\section{Premises and definitions}

A wafer of thickness $W$ is illuminated, and its excess sheet conductance $\Delta\sigma$ and the pair generation rate are recorded against the time $t$. The wafer is taken to be neutral and free of trapping, so the excess electron and hole densities are equal. The mobilities $\mu_n$ and $\mu_p$ are taken as constant. The sensor is taken to respond to the average $n$ of the excess density over the sensed volume, $\Delta\sigma=q(\mu_n+\mu_p)Wn$, where $q$ is the elementary charge. No net flow of carriers crosses the lateral boundary of that volume.

Let $G$ be the optical generation rate and $U$ the net recombination rate, both per unit volume and averaged in the same way, with the loss at the two faces included in $U$. A dot denotes $d/dt$. The effective lifetime and its steady-state and transient estimates are defined by
\begin{equation}
\tau_{\mathrm{eff}}=\frac{n}{U},\qquad
\tau_{\mathrm{ss}}=\frac{n}{G},\qquad
\tau_{\mathrm{tr}}=-\frac{n}{\dot n}.
\label{eq:def}
\end{equation}
The quasi-steady-state error is $E=\tau_{\mathrm{ss}}/\tau_{\mathrm{eff}}-1$, and the transient error is $E_{\mathrm{tr}}=\tau_{\mathrm{tr}}/\tau_{\mathrm{eff}}-1$. The flash is $G=G_0e^{-t/\tau_f}$ for $t\ge0$, switched on abruptly with $n(0)=0$.

\section{Results}

\paragraph{1. Generalised lifetime.}
For any illumination and any recombination law, wherever the denominators do not vanish,
\begin{equation}
\tau_{\mathrm{eff}}=\frac{n}{G-\dot n},\qquad
E=-\frac{\dot n}{G},\qquad
E_{\mathrm{tr}}=\frac1E .
\label{eq:gen}
\end{equation}

\paragraph{2. Constant lifetime under the flash.}
Let $\tau_{\mathrm{eff}}=\tau$ be constant, and put $\epsilon=\tau/\tau_f$ and $s=t/\tau$. Then
\begin{equation}
R\equiv\frac{\tau_{\mathrm{ss}}}{\tau}=\frac{1-e^{-(1-\epsilon)s}}{1-\epsilon}.
\label{eq:R}
\end{equation}
Here and below, values at $\epsilon=1$ are understood as limits. For $\epsilon<1$ the start-up transient decays with the time constant $t_c=\tau/|1-\epsilon|$ and leaves the plateau
\begin{equation}
\tau_{\mathrm{ss}}\to\frac{\tau}{1-\tau/\tau_f},\qquad
E\to E_\infty=\frac{\epsilon}{1-\epsilon}.
\label{eq:plateau}
\end{equation}
For $\epsilon\ge1$, $\tau_{\mathrm{ss}}$ grows without bound.

\paragraph{3. Tolerance.}
Under the premises of result 2, $E$ vanishes at the peak of $n$. For a tolerance $0<\delta<1$, the condition $|E|\le\delta$ holds at all sufficiently late times if and only if $\epsilon\le\delta/(1+\delta)$. For larger $\epsilon$ it holds in a window around the peak, of length
\begin{equation}
\Delta t=2\delta\tau_f\,\frac{\operatorname{artanh}a}{a},\qquad
a=\frac{\delta(1-\epsilon)}{\epsilon}.
\label{eq:window}
\end{equation}

\paragraph{4. Density-dependent lifetime.}
Let the density be uniform and $U$ a smooth function of $n$ with $U'=dU/dn>0$. Define the differential lifetime $\tau_d=1/U'$ and put $\epsilon_d=\tau_d/\tau_f$. For $\epsilon_d\ll1$ the slowly varying solution under the flash has
\begin{equation}
E=\epsilon_d+\left(1-\frac{UU''}{U'^2}\right)\epsilon_d^2+O(\tau_f^{-3}).
\label{eq:nonlin}
\end{equation}

\paragraph{5. Unequal grains.}
Let the wafer consist of grains that receive the same $G$, exchange no carriers, and have area fractions $f_i$ and constant lifetimes $\tau_i<\tau_f$. Let $\bar\tau=\sum_i f_i\tau_i$ be the mean and $v=\sum_i f_i(\tau_i-\bar\tau)^2$ the variance. On the plateau,
\begin{equation}
\tau_{\mathrm{ss}}=\bar\tau+\frac{\bar\tau^2+v}{\tau_f}+O(\tau_f^{-2}),\qquad
\tau_{\mathrm{eff}}=\bar\tau+\frac{v}{\tau_f}+O(\tau_f^{-2}).
\label{eq:grains}
\end{equation}

\section{Carrier balance}

The continuity equation states that the local excess density changes by generation, less recombination, less the divergence of the particle flux. On averaging over the sensed volume, the divergence theorem turns the last term into the sum of the mean outward fluxes at the two faces, divided by $W$. This surface loss is part of $U$, so
\begin{equation}
\dot n=G-U .
\label{eq:balance}
\end{equation}
Inserting $U=G-\dot n$ in \eqref{eq:def} gives the generalised lifetime, which can also be written
\begin{equation}
\frac1{\tau_{\mathrm{eff}}}=\frac1{\tau_{\mathrm{ss}}}+\frac1{\tau_{\mathrm{tr}}}.
\label{eq:rates}
\end{equation}
The errors are $E=U/G-1=-\dot n/G$ and $E_{\mathrm{tr}}=-U/\dot n-1=-G/\dot n$, which proves result 1. The steady-state estimate is therefore too low while $n$ rises and too high while $n$ falls.

\section{Dimensional analysis and solution}

With a constant lifetime the problem contains the five quantities $n$, $G_0$, $\tau$, $\tau_f$ and $t$, built from two dimensions, density and time. By Buckingham's theorem they form three independent groups, chosen as $s$, $\epsilon$ and $y=n/(G_0\tau)$. Equation \eqref{eq:balance} and its solution with $y(0)=0$ become
\begin{equation}
\frac{dy}{ds}+y=e^{-\epsilon s},\qquad
y=\frac{e^{-\epsilon s}-e^{-s}}{1-\epsilon}.
\label{eq:y}
\end{equation}
Since $R=ye^{\epsilon s}$, equation \eqref{eq:R} follows. The error is thus independent of the flash intensity, and is unchanged when $t$, $\tau$ and $\tau_f$ are multiplied by a common factor. Explicitly,
\begin{equation}
E=R-1=\frac{\epsilon-e^{-(1-\epsilon)s}}{1-\epsilon},\qquad
\frac{dE}{ds}=e^{-(1-\epsilon)s}>0,
\label{eq:E}
\end{equation}
so $E$ rises monotonically from $-1$. For $\epsilon<1$ the exponential equals $e^{-t/t_c}$ and dies away, leaving \eqref{eq:plateau}. For $\epsilon\ge1$ the slope is at least 1, so $E$ is unbounded. This proves result 2.

\section{Early and late times}

The ratio $R/s$ depends on the single variable $z=(1-\epsilon)s$, whose magnitude is $t/t_c$. For $t\ll t_c$, expansion of the exponential gives
\begin{equation}
\tau_{\mathrm{ss}}=t\left[1-\frac z2+\frac{z^2}{6}+O(z^3)\right].
\label{eq:early}
\end{equation}
At leading order the steady-state formula returns the elapsed time, and the lifetime first enters through the correction $-z/2$.

For $t\gg t_c$ the behaviour depends on the sign of $1-\epsilon$, as two forms of \eqref{eq:R} show:
\begin{equation}
\tau_{\mathrm{ss}}=
\begin{cases}
t_c\,(1-e^{-t/t_c}), & \epsilon<1,\\
t_c\,e^{t/t_c}\,(1-e^{-t/t_c}), & \epsilon>1.
\end{cases}
\label{eq:late}
\end{equation}
In both cases the relative correction to the late-time form is $-e^{-t/t_c}$. For $\epsilon<1$ the early asymptote $\tau_{\mathrm{ss}}=t$ meets the plateau at $t=t_c$, which is the crossover in time. The plateau value and the time constant of the approach to it are the same quantity, and both diverge as $\epsilon\to1$.

The plot below shows $R=\tau_{\mathrm{ss}}/\tau$ from \eqref{eq:R} against $s=t/\tau$ on logarithmic axes, for $\epsilon=0.025$, 0.25, 0.75 and 1. All curves start along the line $\tau_{\mathrm{ss}}=t$, which the curve for $\epsilon=1$ follows at all times. The others level off around $t=t_c$ towards the plateau $R=1/(1-\epsilon)$, which lies close to the true value $R=1$ only for small $\epsilon$.

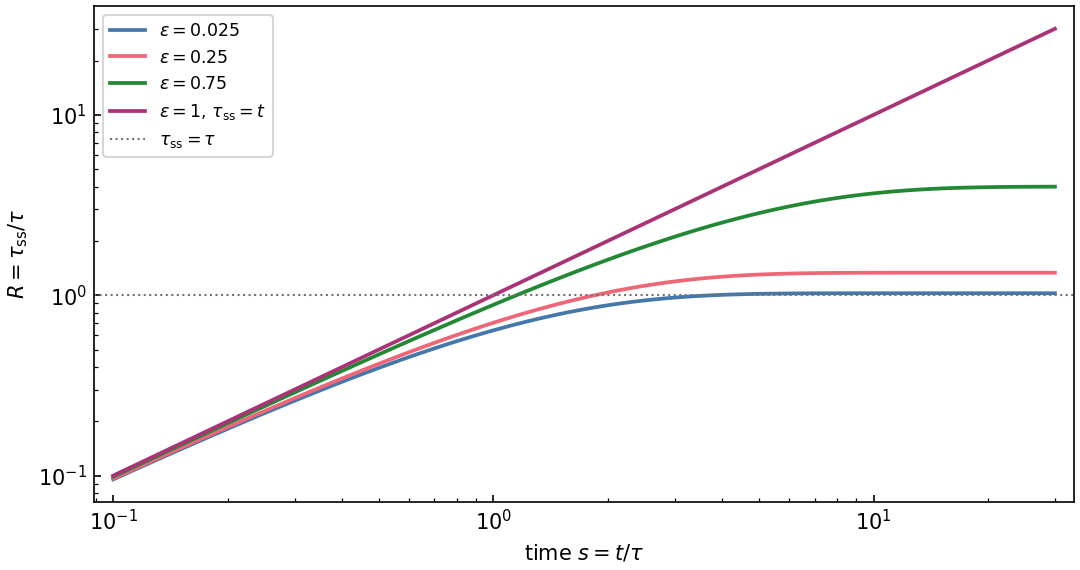

\section{Slow, matched and fast flashes}

\paragraph{Slow flash, $\epsilon\ll1$.}
Write \eqref{eq:R} as $R=\int_0^s e^{-u}e^{\epsilon u}\,du$ and expand $e^{\epsilon u}$. The coefficient of $\epsilon^k$ is $\int_0^s u^ke^{-u}\,du/k!$, which lies between 0 and 1. Hence, for all $s>0$,
\begin{equation}
R=1-e^{-s}+\epsilon\left[1-(1+s)e^{-s}\right]+\rho,\qquad
0<\rho<\frac{\epsilon^2}{1-\epsilon}.
\label{eq:slow}
\end{equation}
After start-up the leading relative error is $\tau/\tau_f$, and the leading absolute error is $\tau^2/\tau_f$. For any $\epsilon<1$ the density ends by decaying as $e^{-t/\tau_f}$, so $\tau_{\mathrm{tr}}\to\tau_f$ and the transient formula returns the flash time. Equation \eqref{eq:rates} then corrects a plateau reading:
\begin{equation}
\tau=\frac{\tau_{\mathrm{ss}}}{1+\tau_{\mathrm{ss}}/\tau_f}.
\label{eq:correct}
\end{equation}

\paragraph{Matched flash, $\epsilon=1$.}
Here $z=0$ at all times, so $y=se^{-s}$ and $\tau_{\mathrm{ss}}=t$. The transient error is $E_{\mathrm{tr}}=1/(s-1)$ and decays algebraically. By \eqref{eq:early}, a small mismatch multiplies $\tau_{\mathrm{ss}}$ by $1+(\epsilon-1)s/2$ to first order, as long as $t\ll t_c$.

\paragraph{Fast flash, $\epsilon\gg1$.}
Equations \eqref{eq:y}, \eqref{eq:E} and \eqref{eq:gen} give, for $\epsilon>1$,
\begin{equation}
n=G_0\tau_f\,e^{-t/\tau}\,\frac{1-e^{-t/t_c}}{1-1/\epsilon},\qquad
E_{\mathrm{tr}}=\frac{\epsilon-1}{e^{t/t_c}-\epsilon},
\label{eq:fast}
\end{equation}
with $t_c=\tau_f/(1-1/\epsilon)$. Well after the peak, where $e^{-t/t_c}\ll1/\epsilon$, the density is the total injected density $G_0\tau_f$ decaying freely, with a leading relative correction $1/\epsilon$. The transient error tends to zero exponentially.

\section{Crossovers}

\paragraph{The peak.}
Because $\dot n=-GE$ and $E$ rises monotonically through zero, $n$ has a single maximum, at $E=0$. Equation \eqref{eq:E} fixes its time $t_p$, and $R=1$ fixes its height $y_p=e^{-t_p/\tau_f}$:
\begin{equation}
t_p=\tau\,\frac{\ln\epsilon}{\epsilon-1},\qquad
y_p=\epsilon^{\epsilon/(1-\epsilon)}.
\label{eq:peak}
\end{equation}
Expanding $t_p$ and $\ln y_p=-\epsilon t_p/\tau$ in each regime gives, with the leading corrections,
\begin{equation}
\begin{array}{lll}
\epsilon\ll1: & t_p\simeq\tau(1+\epsilon)\ln(1/\epsilon), & y_p\simeq1-\epsilon\ln(1/\epsilon),\\
\epsilon\simeq1: & t_p\simeq\tau\,[1-(\epsilon-1)/2], & y_p\simeq e^{-1}[1-(\epsilon-1)/2],\\
\epsilon\gg1: & t_p\simeq\tau_f(1+1/\epsilon)\ln\epsilon, & y_p\simeq\epsilon^{-1}[1-(\ln\epsilon)/\epsilon].
\end{array}
\label{eq:peaklimits}
\end{equation}
For $\epsilon<1$ the relation $e^{-t_p/t_c}=\epsilon$ turns \eqref{eq:E} into
\begin{equation}
E=E_\infty\left[1-e^{-(t-t_p)/t_c}\right].
\label{eq:approach}
\end{equation}
The peak thus separates the times at which the negative start-up term dominates the error from those at which the positive plateau term does.

\paragraph{The tolerance window.}
Solving $E=-\delta$ and $E=+\delta$ in \eqref{eq:E} gives the opening time $t_-$ and the closing time $t_+$:
\begin{equation}
t_\mp=-\frac{\tau}{1-\epsilon}\,\ln\left[\epsilon\pm\delta(1-\epsilon)\right].
\label{eq:edges}
\end{equation}
The closing time exists when the argument of its logarithm is positive, that is, when $\epsilon>\delta/(1+\delta)$; otherwise $E$ stays below $\delta$. The difference of the two times is $\tau\ln[(1+a)/(1-a)]/(1-\epsilon)$, which equals \eqref{eq:window} and completes the proof of result 3. For $|a|\ll1$,
\begin{equation}
\Delta t=2\delta\tau_f\left[1+\frac{a^2}{3}+O(a^4)\right],
\label{eq:narrow}
\end{equation}
so the leading width is independent of the lifetime. As $a\to1$ the width diverges as $t_c\ln[2/(1-a)]$.

\paragraph{Choice of formula.}
Since $EE_{\mathrm{tr}}=1$, the two estimates are equally wrong at $E=1$, where both return $2\tau$. On the plateau this crossover lies at $\epsilon=1/2$, and below it the steady-state estimate is the closer one. Because $E>-1$ for $t>0$, the condition $|E_{\mathrm{tr}}|\le\delta$ requires $E\ge1/\delta$, which is reached when $\epsilon>1/(1+\delta)$. In the range
\begin{equation}
\frac{\delta}{1+\delta}<\epsilon\le\frac1{1+\delta}
\label{eq:gap}
\end{equation}
neither estimate meets the tolerance at late times, whereas \eqref{eq:gen} returns $\tau$ at every $t>0$.

\section{Density-dependent lifetime}

Differentiating $E=U/G-1$ with $\dot n=-GE$ and $\dot G=-G/\tau_f$ gives
\begin{equation}
\dot E=\frac{1+E}{\tau_f}-\frac{E}{\tau_d},
\qquad\text{or}\qquad
E=\epsilon_d(1+E)-\tau_d\dot E .
\label{eq:Eode}
\end{equation}
The slowly varying solution is defined as the series for $E$ in powers of $1/\tau_f$ with coefficients that depend on $n$. Since $\dot n=-UE/(1+E)$ is of first order, $\dot E=\dot n\,dE/dn$ is of second order, and the first term of the series is $\epsilon_d$. With $d\epsilon_d/dn=-\epsilon_dU''/U'$, the leading value of $\tau_d\dot E$ is $\epsilon_d^2\,UU''/U'^2$. Substitution in \eqref{eq:Eode} proves result 4.

For a power law $U\propto n^p$ with $p>0$, one has $\tau_d=\tau_{\mathrm{eff}}/p$ and $UU''/U'^2=(p-1)/p$, so
\begin{equation}
E\simeq\epsilon_d+\frac{\epsilon_d^2}{p},\qquad
\epsilon_d=\frac{\tau_{\mathrm{eff}}}{p\,\tau_f}.
\label{eq:power}
\end{equation}
At equal $\tau_{\mathrm{eff}}$, a lifetime that falls with density ($p>1$) gives a smaller leading error than a constant one, and a lifetime that rises with density ($p<1$) gives a larger one.

\section{Unequal grains}

Each grain obeys result 2 with its own lifetime, and on the plateau all grains decay as $e^{-t/\tau_f}$. Averaging their densities and using \eqref{eq:rates} with $\tau_{\mathrm{tr}}=\tau_f$ gives
\begin{equation}
\tau_{\mathrm{ss}}=\sum_i\frac{f_i\tau_i}{1-\tau_i/\tau_f},\qquad
\tau_{\mathrm{eff}}=\frac{\tau_{\mathrm{ss}}}{1+\tau_{\mathrm{ss}}/\tau_f}.
\label{eq:grainsum}
\end{equation}
Expanding both to first order in $1/\tau_f$, with $\sum_if_i\tau_i^2=\bar\tau^2+v$, proves result 5.

Under constant light each grain holds the density $G\tau_i$, so $\tau_{\mathrm{eff}}=\bar\tau$. Relative to that value, the generalised formula removes the shift $\bar\tau^2/\tau_f$ and retains the shift $v/\tau_f$. The two shifts cross over at $v=\bar\tau^2$. If instead the longest grain lifetime exceeds $\tau_f$, its exponential dominates $n$ at late times and $G/n\to0$, so $\tau_{\mathrm{eff}}$ tends to that lifetime.

\section{Numbers for a multicrystalline silicon wafer}

The wafer is first modelled with one constant lifetime, $\tau=50$~$\mu$s, under a flash with the $1/e$ time $\tau_f=2$~ms, so that $\epsilon=0.025$. On the plateau the steady-state formula returns 51.28~$\mu$s. This is too high by 2.56\%, against the first-order estimate of 2.50\%.

The density peaks at $t_p=189$~$\mu$s with $y_p=0.910$; the slow-flash forms in \eqref{eq:peaklimits} give 189~$\mu$s and 0.908. By \eqref{eq:approach}, the error reaches $9/10$ of its plateau value at $t_p+t_c\ln10=307$~$\mu$s.

A tolerance of 1\% places this wafer in the range \eqref{eq:gap}, which for this flash covers lifetimes from 19.8~$\mu$s to 1.98~ms. The steady-state formula meets the tolerance between 172.3~$\mu$s and 214.5~$\mu$s. The width of this window is 42.2~$\mu$s, against 40~$\mu$s from the leading term of \eqref{eq:narrow} and 42.0~$\mu$s with its correction. Meeting the tolerance on the plateau requires $\tau_f\ge\tau(1+\delta)/\delta=5.05$~ms.

For several lifetimes under the same flash, \eqref{eq:plateau} and \eqref{eq:peak} give the following values.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$\tau$ ($\mu$s) & $\epsilon$ & $E_\infty$ (\%) & $t_c$ (ms) & $t_p$ (ms)\\
\hline
10 & 0.005 & 0.503 & 0.0101 & 0.0532\\
50 & 0.025 & 2.56 & 0.0513 & 0.189\\
500 & 0.250 & 33.3 & 0.667 & 0.924\\
1500 & 0.750 & 300 & 6 & 1.73\\
\hline
\end{tabular}
\end{center}

For a power-law model with the assumed exponent $p=2$, equation \eqref{eq:power} gives an error of 1.26\% at the density where $\tau_{\mathrm{eff}}=50$~$\mu$s.

For a two-grain model, assume a lifetime of 25~$\mu$s on an area fraction 0.8 and 150~$\mu$s on the rest. This model has $\bar\tau=50$~$\mu$s and lies at the crossover $v=\bar\tau^2$. Equation \eqref{eq:grainsum} gives $\tau_{\mathrm{ss}}=52.69$~$\mu$s and $\tau_{\mathrm{eff}}=51.33$~$\mu$s, against 52.50~$\mu$s and 51.25~$\mu$s from \eqref{eq:grains}. In this model the generalised formula removes about half of the excess of $\tau_{\mathrm{ss}}$ over the constant-light lifetime.